# Two Arrhenius scans, one trap?

## Readings

I have two deep-level transient scans between 350 K and 400 K. They are labelled EL2, but I treat them as scans of a model electron trap in an n-type semiconductor. The readings are made for the exercise, with temperatures rounded to 0.1 K. Each rate window fixes an emission rate $e_i$, and I read the temperature at which the trap reaches it.

| $e_i$ (s⁻¹) | $T_i$, scan a (K) | $T_i$, scan b (K) |
|---|---|---|
| 5 | 350.9 | 352.6 |
| 10 | 360.8 | 359.9 |
| 20 | 368.4 | 369.9 |
| 40 | 379.8 | 378.0 |
| 80 | 388.9 | 387.7 |
| 160 | 399.8 | 398.6 |

I want the activation energy $E$ and the capture cross-section $\sigma$, with their errors. I also want to know whether the two scans call for two different traps.

My premises on the errors: the rates are exact, and the temperature errors are independent and Gaussian, with zero mean and standard deviation $\sigma_T=$ 1 K, rounding included.

## Model and fit

I take $E$ and $\sigma$ as independent of temperature and the degeneracy ratio as 1. For a nondegenerate parabolic band, detailed balance gives

$$e=\sigma v N_c\,e^{-E/kT},\qquad v=\sqrt{\frac{3kT}{m^*}},\qquad N_c=2\left(\frac{2\pi m^*kT}{h^2}\right)^{3/2}.$$

The product $vN_c$ equals $\Gamma T^2$, where

$$\Gamma=\frac{2\sqrt3\,(2\pi)^{3/2}m^*k^2}{h^3}.$$

With an assumed effective mass of 0.07 electron masses, $\Gamma=$ 2.28 × 10²⁰ cm⁻² s⁻¹ K⁻².

I set $x_i=1/(kT_i)$ and $y_i=\ln(e_i/T_i^2)$, with numerical values in s⁻¹ and K inside the logarithm. The model is then the line $y=A-Ex$, with $A=\ln(\Gamma\sigma)$. For $n=6$ points, unweighted least squares gives

$$E=-\frac{\sum_i(x_i-\bar x)y_i}{S^2},\qquad A=\bar y+E\bar x,\qquad S^2=\sum_i(x_i-\bar x)^2.$$

| | Scan a | Scan b |
|---|---|---|
| $\bar x$ (eV⁻¹) | 31.03 | 31.05 |
| $S$ (eV⁻¹) | 3.37 | 3.18 |
| $E$ (eV) | 0.796 | 0.847 |
| $\sigma$ (cm²) | 4.75 × 10⁻¹⁴ | 2.30 × 10⁻¹³ |

The cross-sections differ by a factor of 4.85. Before I read that as two traps, I carry the temperature errors through the fit.

## From a temperature error to an energy error

Let the true temperature be $\tau_i$ and the reading $T_i=\tau_i+\delta_i$. The rate belongs to $\tau_i$, but the reading enters both $x_i$ and $y_i$. The plotted point therefore misses the true line by

$$u_i=y_i-A+Ex_i=-2\ln\frac{T_i}{\tau_i}-\frac{E}{k}\left(\frac1{\tau_i}-\frac1{T_i}\right).$$

To first order in $\delta_i$,

$$u_i=-w_i\delta_i,\qquad w_i=\frac{E+2kT_i}{kT_i^2}.$$

The $2kT_i$ comes from the division by $T_i^2$. It adds to $E$ because both contributions have the same sign.

I insert $y_i=A-Ex_i+u_i$ into the two estimators and get

$$\delta E=\frac{\sum_i(x_i-\bar x)w_i\delta_i}{S^2},\qquad \delta A=\bar x\,\delta E+\bar u .$$

Independence of the $\delta_i$ turns the first expression into

$$\sigma_E=\frac{\sigma_T}{S^2}\sqrt{\sum_i(x_i-\bar x)^2w_i^2}.$$

For a narrow scan I replace every $w_i$ by its value $w$ at the pivot temperature $T_p=1/(k\bar x)$. The sum becomes $w^2S^2$, so

$$\boxed{\sigma_E=\frac{(E+2kT_p)\,\sigma_T}{kT_p^2\,S}}$$

For scan a, $T_p=$ 374 K. The boxed formula gives 21.2 meV, and the sum with individual $w_i$ gives 21.5 meV. For scan b the boxed formula gives 23.8 meV. I use the narrow-scan form from here on.

## The false correlation

$\Gamma$ is fixed, so $\delta\ln\sigma=\delta A$. In the narrow-scan form the $u_i$ have equal variance, and the covariance of $\bar u$ with $\delta E$ is proportional to $\sum_i(x_i-\bar x)=0$. The two parts of $\delta A$ are therefore uncorrelated:

$$\sigma_{\ln\sigma}^2=\bar x^2\sigma_E^2+\frac{w^2\sigma_T^2}{n},\qquad \operatorname{Cov}(E,\ln\sigma)=\bar x\,\sigma_E^2 .$$

With $\sigma_E=w\sigma_T/S$, the correlation coefficient is

$$\rho=\left(1+\frac{S^2}{n\bar x^2}\right)^{-1/2}.$$

Both $\sigma_T$ and $w$ have cancelled. The correlation follows from the placement of the points on the $x$ axis, and a smaller temperature error at the same points leaves it unchanged. Scan a has $\rho=$ 0.99902.

If I drop $\bar u$, the errors follow the compensation line

$$\delta\ln\sigma\simeq\frac{\delta E}{kT_p}.$$

One standard error in $E$ moves $\ln\sigma$ along this line by 0.658. With $\bar u$ included, the standard error of $\ln\sigma$ in scan a is 0.659, a factor of 1.93 in $\sigma$.

## Do the scans differ?

The line joining my two results has the slope

$$\frac{\ln(\sigma_b/\sigma_a)}{E_b-E_a}=31.4\ \text{eV}^{-1},$$

against $\bar x=$ 31.0 eV⁻¹ for scan a. The pair thus lies nearly along the direction that temperature errors produce.

The compensation line through the result of scan a passes almost exactly through that of scan b. The plot shows the cross-section against the activation energy, with the line's pivot held at $T_p=$ 374 K and the effective mass at 0.07 electron masses. The vertical lines mark one standard error in $E$ on either side of scan a, 21.2 meV each way.

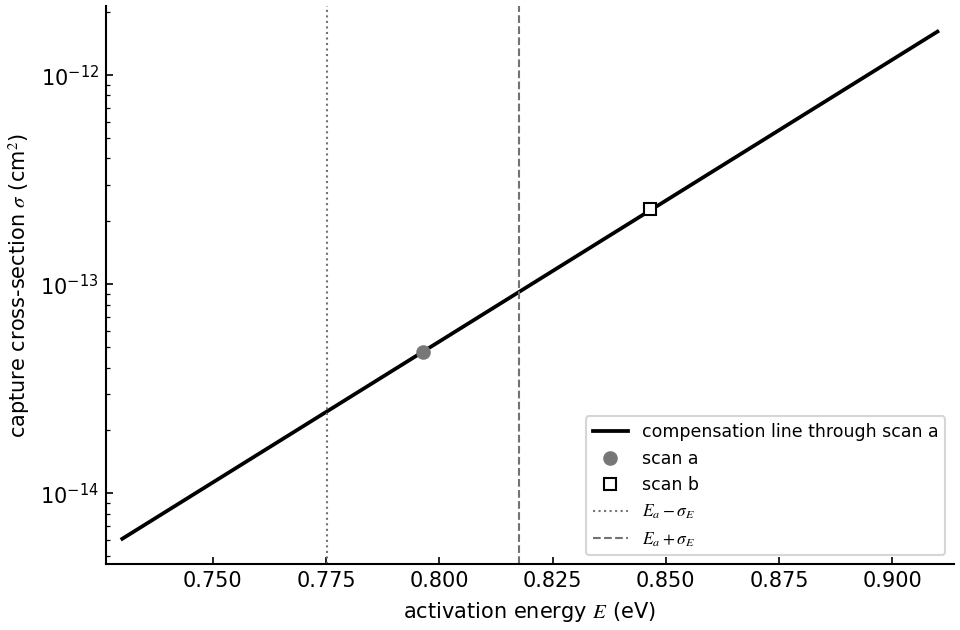

For a test I need coordinates with uncorrelated errors. I keep $E$ and replace $\ln\sigma$ by the fitted ordinate at the pivot of scan a,

$$q=A-E\bar x_a .$$

For a common trap, the error of $q$ is $\bar u$ in scan a. In scan b it is $\bar u+(\bar x_b-\bar x_a)\delta E$, whose last term is of second order because the windows are the same. To first order, then, $q$ has the standard error $w\sigma_T/\sqrt n$ in each scan and is uncorrelated with $E$.

- The energies differ by 50.3 meV, with a standard error of 31.9 meV.
- The ordinates $q$ differ by 0.0182, with a standard error of 0.0425.

The sum of the two squared ratios is $\chi^2=$ 2.68. For two independent Gaussian differences, a value at least this large has probability $e^{-\chi^2/2}=$ 0.26. This exceeds the threshold of 0.05 that I set, so the scans give me no ground for a second trap.

## Inferred parameters

I accept one trap and average $E$ and $\ln\sigma$ over the scans with equal weights. Each standard error is half the root of the summed variances:

- $E=$ 0.821 eV, with a standard error of 0.016 eV.
- $\sigma=$ 1.05 × 10⁻¹³ cm², with a one-standard-error factor of 1.64 up or down.

These are parameters of the model. Since $\Gamma\propto m^*$, another assumed mass rescales $\sigma$ by the inverse mass ratio and leaves $E$ unchanged. The two errors belong together: a trial value of $E$ raised by $\Delta E$ needs $\ln\sigma$ raised by $\bar x\,\Delta E$ to keep the emission rate at the pivot.